# SU(N) Stratonovich–Weyl spin mapping and its zero-point parameter

**1. At "coherent state": which states, and which measure.**

The Hilbert space has finite dimension $N\ge 2$ and an orthonormal basis $|1\rangle,\dots,|N\rangle$. The Hamiltonian $V$ is Hermitian and independent of time, with elements $V_{nm}=\langle n|V|m\rangle$. The letters $A$ and $B$ denote arbitrary operators, and $\mathbf 1$ is the identity. A coherent state and its projector are

$$|c\rangle=\sum_{n=1}^N c_n|n\rangle,\qquad \sum_n|c_n|^2=1,\qquad \Pi_c=|c\rangle\langle c| .$$

Every unit vector is the first column of some unitary matrix, and changing the phase of the second column makes the determinant equal to 1. The unit vectors are therefore the orbit of $|1\rangle$ under SU($N$), which is what "SU($N$) coherent states" means here.

The real and imaginary parts of the $c_n$ lie on the unit sphere in $2N$ real dimensions. Let $d\mu$ be the uniform measure on that sphere, normalised to $\int d\mu=N$. We abbreviate $\langle A\rangle=\langle c|A|c\rangle$.

**2. At "integrating over the sphere": where $N+1$ comes from.**

Take $N$ independent complex Gaussian variables with joint density $\pi^{-N}\exp(-\sum_n|\zeta_n|^2)$, and denote their average by a bar. Wick's theorem gives

$$\overline{\zeta_n^*\zeta_m}=\delta_{nm},\qquad \overline{\zeta_n^*\zeta_m\zeta_k^*\zeta_l}=\delta_{nm}\delta_{kl}+\delta_{nl}\delta_{km}.$$

Write $\zeta_n=\sqrt u\,c_n$ with $u=\sum_n|\zeta_n|^2$. The density does not depend on direction, so $c$ is uniform on the sphere and independent of $u$. The radial volume element is proportional to $u^{N-1}du$, so $u$ has the density $u^{N-1}e^{-u}/(N-1)!$, with $\overline u=N$ and $\overline{u^2}=N(N+1)$. Dividing the Gaussian moments by these radial moments, and multiplying by the total measure $N$, gives

$$\int d\mu\,c_n^*c_m=\delta_{nm},\qquad \int d\mu\,c_n^*c_mc_k^*c_l=\frac{\delta_{nm}\delta_{kl}+\delta_{nl}\delta_{km}}{N+1}.$$

The first relation is the resolution of the identity, $\int d\mu\,\Pi_c=\mathbf 1$. Contracting the first with $A_{nm}$ and the second with $A_{nm}B_{kl}$ yields

$$\int d\mu\,\langle A\rangle=\operatorname{tr}A,\qquad \int d\mu\,\langle A\rangle\langle B\rangle=\frac{\operatorname{tr}A\,\operatorname{tr}B+\operatorname{tr}AB}{N+1}.\tag{1}$$

**3. At "the kernel": why a single number is left free.**

A kernel $w(c)$ assigns to each operator a function on the sphere, its symbol $\operatorname{tr}[A\,w(c)]$. We require three properties:

- $w$ is Hermitian, so that Hermitian operators have real symbols.
- $\operatorname{tr}w=1$, so that the identity has the symbol 1.
- $w$ depends on $c$ through $\Pi_c$ and is covariant: $w(Uc)=U\,w(c)\,U^\dagger$ for $U$ in SU($N$).

Any unitary matrix is a phase times an element of SU($N$), and the phase changes neither side of the last condition. Covariance thus holds for all unitary $U$, and $w(c)$ commutes with each unitary that leaves $\Pi_c$ unchanged.

One such unitary is the reflection $\mathbf 1-2\Pi_c$. Commuting with it makes $w(c)$ block diagonal with respect to $|c\rangle$ and its orthogonal complement. The unitaries acting within the complement also leave $\Pi_c$ unchanged, and they act irreducibly there, so by Schur's lemma that block is a multiple of the identity. Hence $w$ is a real combination of $\Pi_c$ and $\mathbf 1$. The unit trace fixes one of the two coefficients:

$$w_r(c)=r\,\Pi_c+\frac{1-r}{N}\,\mathbf 1 .\tag{2}$$

We restrict the remaining parameter to $r>0$. With the traceless part $A^\circ=A-(\operatorname{tr}A/N)\mathbf 1$, the symbol is

$$A_r(c)=r\langle A\rangle+\frac{1-r}{N}\operatorname{tr}A=\frac{\operatorname{tr}A}{N}+r\langle A^\circ\rangle .\tag{3}$$

So $r$ stretches the traceless part of the symbol and leaves its mean unchanged. By (1), $\int d\mu\,A_r=\operatorname{tr}A$ for every $r$.

**4. At "dual kernels": what the trace of a product demands.**

Multiply two symbols of the form (3), with parameters $r$ and $r'$, and integrate. The cross terms vanish because $\int d\mu\,\langle A^\circ\rangle=\operatorname{tr}A^\circ=0$. Applying (1) to the product of the traceless parts gives

$$\int d\mu\,A_r\,B_{r'}=\frac{\operatorname{tr}A\,\operatorname{tr}B}{N}+\frac{rr'}{N+1}\operatorname{tr}A^\circ B^\circ .\tag{4}$$

The operator trace splits in the same way:

$$\operatorname{tr}AB=\frac{\operatorname{tr}A\,\operatorname{tr}B}{N}+\operatorname{tr}A^\circ B^\circ .$$

The Stratonovich–Weyl trace condition is that these two expressions agree for all $A$ and $B$. Choosing $A=B$ Hermitian, traceless and nonzero makes $\operatorname{tr}A^\circ B^\circ$ positive, so the condition holds if and only if

$$rr'=N+1 .\tag{5}$$

Two kernels related by (5) are called dual. Since $B_{r'}=\operatorname{tr}[Bw_{r'}]$ and $B$ is arbitrary, (4) is also an operator identity:

$$\int d\mu\,A_r(c)\,w_{r'}(c)=\frac{\operatorname{tr}A}{N}\mathbf 1+\frac{rr'}{N+1}A^\circ .\tag{6}$$

For a dual pair the right side is $A$. The symbol therefore determines the operator, which is rebuilt with the dual kernel.

**5. At "Q, P and W": three definitions, three values of $r$.**

The Q symbol is defined as the expectation value, $A_Q=\langle A\rangle$. By (3) it has $r_Q=1$ and the kernel $\Pi_c$.

The P symbol is defined as the member of the family (3) that gives the diagonal expansion $A=\int d\mu\,A_P\,\Pi_c$. This is (6) with $r'=1$, so $r_P=N+1$. Q and P are dual to each other.

The W symbol is defined by self-duality, meaning that the same kernel serves for both factors of a trace. Then $r^2=N+1$, and the positive root is $r_W=\sqrt{N+1}$.

**6. At "from the Casimir": why this is the same condition.**

Let $S_a$, with $a=1,\dots,N^2-1$, be traceless Hermitian generators normalised by $\operatorname{tr}S_aS_b=\tfrac12\delta_{ab}$. Together with the identity they form an orthogonal basis of the operators, so

$$A=\frac{\operatorname{tr}A}{N}\mathbf 1+2\sum_a\operatorname{tr}(AS_a)\,S_a .$$

Insert $A=|l\rangle\langle k|$, take the $nm$ element and rearrange:

$$\sum_a(S_a)_{nm}(S_a)_{kl}=\frac12\left(\delta_{nl}\delta_{km}-\frac{\delta_{nm}\delta_{kl}}{N}\right).$$

Setting $k=m$ and summing over $m$ gives the quadratic Casimir operator. Contracting instead with $c_n^*c_mc_k^*c_l$ gives the squared length of the vector of expectation values:

$$\sum_aS_a^2=\frac{N^2-1}{2N}\,\mathbf 1,\qquad \sum_a\langle S_a\rangle^2=\frac{N-1}{2N}.$$

The two numbers differ by the factor $N+1$. The generators are traceless, so their symbols are $r\langle S_a\rangle$, and at every point of the sphere

$$\sum_a(S_a)_r\,(S_a)_{r'}=rr'\,\frac{N-1}{2N}.$$

This equals the Casimir eigenvalue precisely when (5) holds. In particular, $r_W$ is the stretch that gives the classical vector $(S_a)_r$ the squared length $(N^2-1)/2N$ of the quantum one. For $N=2$ that value is $3/4$, which is $s(s+1)$ for spin $s=1/2$.

**7. At "introduce Cartesian variables": the mapping form.**

Define dimensionless real variables by

$$x_n+ip_n=\sqrt{2r}\;c_n .$$

Then

$$r\,c_n^*c_m=\tfrac12(x_nx_m+p_np_m)+\tfrac i2(x_np_m-p_nx_m).$$

Insert this into $V_r=r\sum_{nm}V_{nm}c_n^*c_m+(1-r)\operatorname{tr}V/N$, and name the coefficient of the trace term by setting

$$\gamma=\frac2N(r-1),\qquad\text{that is,}\qquad r=1+\frac{N\gamma}{2}.\tag{7}$$

Because $V$ is Hermitian, $\operatorname{Re}V_{nm}$ is symmetric and $\operatorname{Im}V_{nm}$ is antisymmetric. A symmetric array contracted with an antisymmetric one gives zero, which leaves

$$V_r=\frac12\sum_{nm}\operatorname{Re}V_{nm}\,(x_nx_m+p_np_m-\gamma\delta_{nm})-\frac12\sum_{nm}\operatorname{Im}V_{nm}\,(x_np_m-p_nx_m).\tag{8}$$

The normalisation of $c$ becomes $\sum_n(x_n^2+p_n^2)=2r$. If $V$ is real in the chosen basis, the second sum in (8) vanishes and the result is

$$\boxed{\begin{aligned}&V_r=\frac12\sum_{nm}V_{nm}\,(x_nx_m+p_np_m-\gamma\,\delta_{nm}),\\&\sum_n(x_n^2+p_n^2)=2+N\gamma .\end{aligned}}\tag{9}$$

The three values of $r$ from comment 5, inserted into (7), give:

| Symbol | $r$ | $\gamma$ | Squared radius $2+N\gamma$ | Dual |
|---|---|---|---|---|
| Q | $1$ | $0$ | $2$ | P |
| W | $\sqrt{N+1}$ | $\frac2N\left(\sqrt{N+1}-1\right)$ | $2\sqrt{N+1}$ | W |
| P | $N+1$ | $2$ | $2(N+1)$ | Q |

Equation (8) holds for any Hermitian $V$ on $N\ge2$ levels and any kernel with the properties of comment 3 and $r>0$. Equation (9) needs real $V_{nm}$ in addition.

**8. At "zero-point parameter": what $\gamma$ subtracts.**

For the projector on level $n$, (9) gives the population symbol

$$\big(|n\rangle\langle n|\big)_r=\frac12(x_n^2+p_n^2)-\frac\gamma2 .$$

The symbol vanishes when the oscillator action $\tfrac12(x_n^2+p_n^2)$ equals $\gamma/2$. In this sense $\gamma/2$ is the zero-point action of each level. On the sphere the populations add up to $\tfrac12(2+N\gamma)-N\gamma/2=1$. The radius and the subtraction are thus tied together: changing one without the other would spoil the symbol of the identity.

In terms of $\gamma$, the duality condition (5) is $(2+N\gamma)(2+N\gamma')=4(N+1)$, or

$$2(\gamma+\gamma')+N\gamma\gamma'=4 .$$

Putting $\gamma'=0$ gives $\gamma=2$ whatever the value of $N$. Putting $\gamma'=\gamma$ gives $N\gamma^2+4\gamma=4$, whose positive root can be written

$$\gamma_W=\frac{2}{\sqrt{N+1}+1}.$$

It is smaller than 1 and decreases as $N$ grows.

The kernel (2) has the eigenvalue $(1-r)/N=-\gamma/2$ on the complement of $|c\rangle$. Since $rr'=N+1>1$, at least one member of a dual pair has $\gamma>0$. The population symbols of that member are negative wherever $|c_n|^2<\gamma/2r$. Within this family, the trace condition therefore cannot be met with two kernels that are both positive semidefinite.

**9. At "insert coherent states": which $\gamma$ enters the sliced propagator.**

Let $U(t)=e^{-iVt/\hbar}$ and $\epsilon=t/M$, with $M$ the number of slices. Define

$$T_\epsilon=\int d\mu\;\Pi_c\,e^{-i\epsilon V_P(c)/\hbar}.$$

The symbol $V_P$ is bounded on the sphere, so the exponential can be expanded uniformly in $c$. The resolution of the identity and the diagonal expansion of comment 5 give $T_\epsilon=\mathbf 1-i\epsilon V/\hbar+O(\epsilon^2)$.

For small $\epsilon$ the operator norm of $T_\epsilon-U(\epsilon)$ is then at most $K\epsilon^2$, with a constant $K$. Replacing the $M$ factors one at a time bounds the norm of $T_\epsilon^M-U(t)$ by $MK\epsilon^2(1+K\epsilon^2)^{M-1}$, which tends to zero as $M\to\infty$. With fixed end points $c^{(0)}=c'$ and $c^{(M+1)}=c''$,

$$\langle c''|U(t)|c'\rangle=\lim_{M\to\infty}\int\prod_{j=1}^{M}d\mu(c^{(j)})\,\prod_{j=0}^{M}\langle c^{(j+1)}|c^{(j)}\rangle\,\exp\Big[-\frac{i\epsilon}{\hbar}\sum_{j=1}^MV_P(c^{(j)})\Big].$$

This path integral, with plain overlaps between slices and the Hamiltonian evaluated at single points, carries $\gamma=2$. If $V_r$ is put in place of $V_P$, then (6) with $r'=1$ shows that the limit is the propagator of $(\operatorname{tr}V/N)\mathbf 1+rV^\circ/(N+1)$. All level splittings are then multiplied by $r/(N+1)$.

**10. At "classical trajectories": why they reproduce the quantum evolution.**

Regard (8) as a function of unconstrained $x_n$ and $p_n$ at fixed $\gamma$, and impose Hamilton's equations in the form

$$\hbar\dot x_n=\frac{\partial V_r}{\partial p_n},\qquad \hbar\dot p_n=-\frac{\partial V_r}{\partial x_n}.$$

With $z_n=x_n+ip_n$, the function is $V_r=\tfrac12\sum_{nm}V_{nm}z_n^*z_m-\tfrac12\gamma\operatorname{tr}V$. Using $\partial/\partial x_n+i\,\partial/\partial p_n=2\,\partial/\partial z_n^*$, the two equations combine into

$$\hbar\dot z_n=-2i\,\frac{\partial V_r}{\partial z_n^*}=-i\sum_mV_{nm}z_m .$$

This is the Schrödinger equation, and $\gamma$ does not appear in it. Hence $c(t)=U(t)c$, and a trajectory stays on its sphere. Covariance of the kernel then gives

$$B_r\big(c(t)\big)=\operatorname{tr}\big[B\,U w_r(c)\,U^\dagger\big]=\big(U^\dagger BU\big)_r(c).$$

For a density matrix $\rho$ of unit trace, write $B(t)=U^\dagger BU$ and apply (4):

$$C_{r'r}(t)\equiv\int d\mu\;\rho_{r'}(c)\,B_r\big(c(t)\big)=\frac{\operatorname{tr}B}{N}+\frac{rr'}{N+1}\left(\operatorname{tr}[\rho B(t)]-\frac{\operatorname{tr}B}{N}\right).\tag{10}$$

For a dual pair, the trajectory average equals $\operatorname{tr}[\rho B(t)]$ at all times. For any other pair, the departure from $\operatorname{tr}B/N$ is multiplied by $rr'/(N+1)$. The premise is a closed $N$-level system evolving under the fixed matrix $V$.

**11. With numbers: the three $t_{2g}$ levels of Ti³⁺ in an oxide octahedron.**

Model the ion as one electron in the orbitals $|1\rangle=|yz\rangle$, $|2\rangle=|zx\rangle$ and $|3\rangle=|xy\rangle$, with spin omitted and the ligands fixed. Represent a tetragonal distortion by an assumed lowering $\Delta$ = 50 meV of the $xy$ orbital. Represent a trigonal distortion by an assumed coupling $v$ = 20 meV between each pair of orbitals. The results below belong to this model:

$$V=\begin{pmatrix}0&v&v\\v&0&v\\v&v&-\Delta\end{pmatrix}.$$

For $N=3$ the self-dual values are $r_W=2$ and $\gamma_W=2/3$, and (9) becomes

$$V_W=v\sum_{n<m}(x_nx_m+p_np_m)-\frac\Delta2\left(x_3^2+p_3^2-\frac23\right),\qquad\sum_n(x_n^2+p_n^2)=4 .$$

The quantum problem can be solved directly for comparison. The combination $(|1\rangle-|2\rangle)/\sqrt2$ is an eigenstate of energy $-v$. The combination $(|1\rangle+|2\rangle)/\sqrt2$ has diagonal energy $v$ and couples to $|3\rangle$ with strength $\sqrt2\,v$. This two-level block has the eigenvalues

$$E_\pm=\frac{v-\Delta\pm\Omega}{2},\qquad \Omega=\sqrt{(v+\Delta)^2+8v^2}.$$

Here $\Omega$ = 90 meV, and the three levels lie at −60, −20 and 30 meV.

The traceless part $D$ of the block obeys $D^2=(\Omega/2)^2\mathbf 1$, so

$$e^{-iDt/\hbar}=\cos\frac{\Omega t}{2\hbar}\,\mathbf 1-\frac{2iD}{\Omega}\sin\frac{\Omega t}{2\hbar}.$$

The squared modulus of its off-diagonal element is the probability of leaving $|3\rangle$. An electron prepared in $|xy\rangle$ is therefore found there with probability

$$f(t)=1-\frac{8v^2}{\Omega^2}\sin^2\frac{\Omega t}{2\hbar}.$$

The first minimum occurs at $t_*=\pi\hbar/\Omega$ = 23.0 fs, where $f$ = 0.605.

Now use one kernel for both factors. With $\rho=B=|3\rangle\langle3|$, (10) gives

$$C_{rr}(t)=\frac13+\frac{r^2}{4}\left(f(t)-\frac13\right).$$

A second quantity to compare is the energy spread. The root-mean-square deviation of the three levels from their mean is

$$\sigma=\sqrt{\tfrac13\operatorname{tr}(V^\circ)^2}=\sqrt{2v^2+\tfrac29\Delta^2},$$

which is 36.8 meV. By (4) with $A=B=V^\circ$, the root-mean-square deviation of $V_r$ under the normalised measure $d\mu/3$ is $\sigma_r=r\sigma/2$.

| Kernel in both factors | $\gamma$ | Squared radius | $\sigma_r$ (meV) | $C_{rr}(0)$ | $C_{rr}(t_*)$ |
|---|---|---|---|---|---|
| Q | 0 | 2 | 18.4 | 0.500 | 0.401 |
| W | 2/3 | 4 | 36.8 | 1.000 | 0.605 |
| P | 2 | 8 | 73.6 | 3.000 | 1.420 |

Using Q twice halves the energy spread and gives an initial population of 1/2 in place of 1. Using P twice doubles the spread and gives populations above 1 at both times. The self-dual value $\gamma_W=2/3$ reproduces both $\sigma$ and $f(t)$. The dual pair with P for the initial state and Q for the observable has $rr'=4$ as well, and gives the same population, 0.605, at $t_*$.

Compared with the quantum population $f(t)$, which the W curve reproduces at all times, the Q curve lies a quarter as far above $1/3$ and the P curve four times as far. The plot shows $C_{rr}(t)$ for the three kernels over one period, $2t_*$ = 46.0 fs, with $\Delta$ = 50 meV and $v$ = 20 meV. All three curves reach their minimum at the same time $t_*$, because $\gamma$ does not enter the equations of motion.

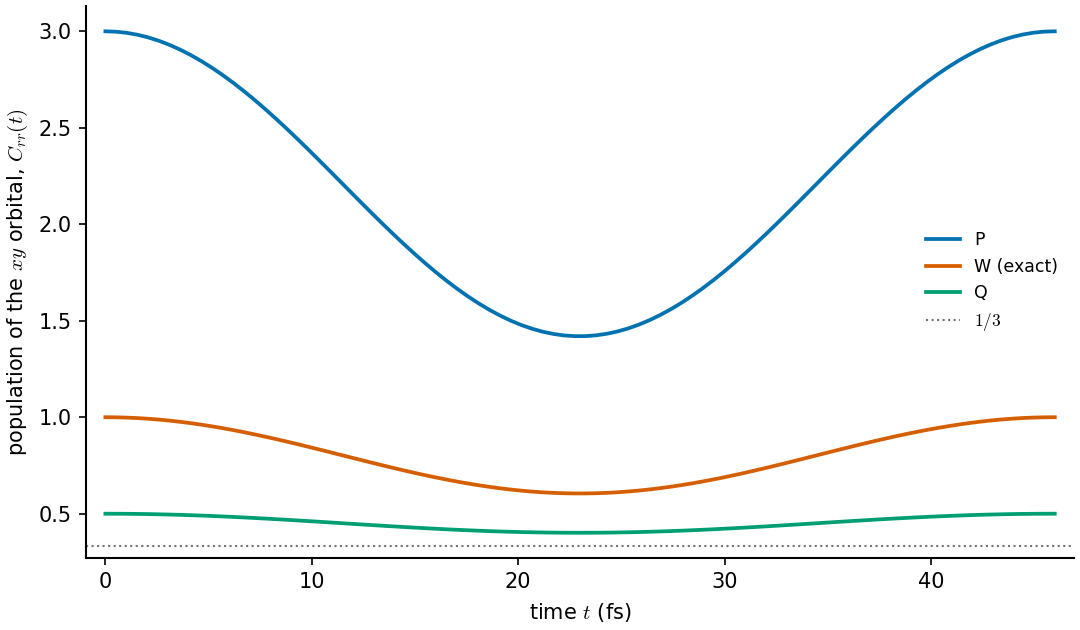

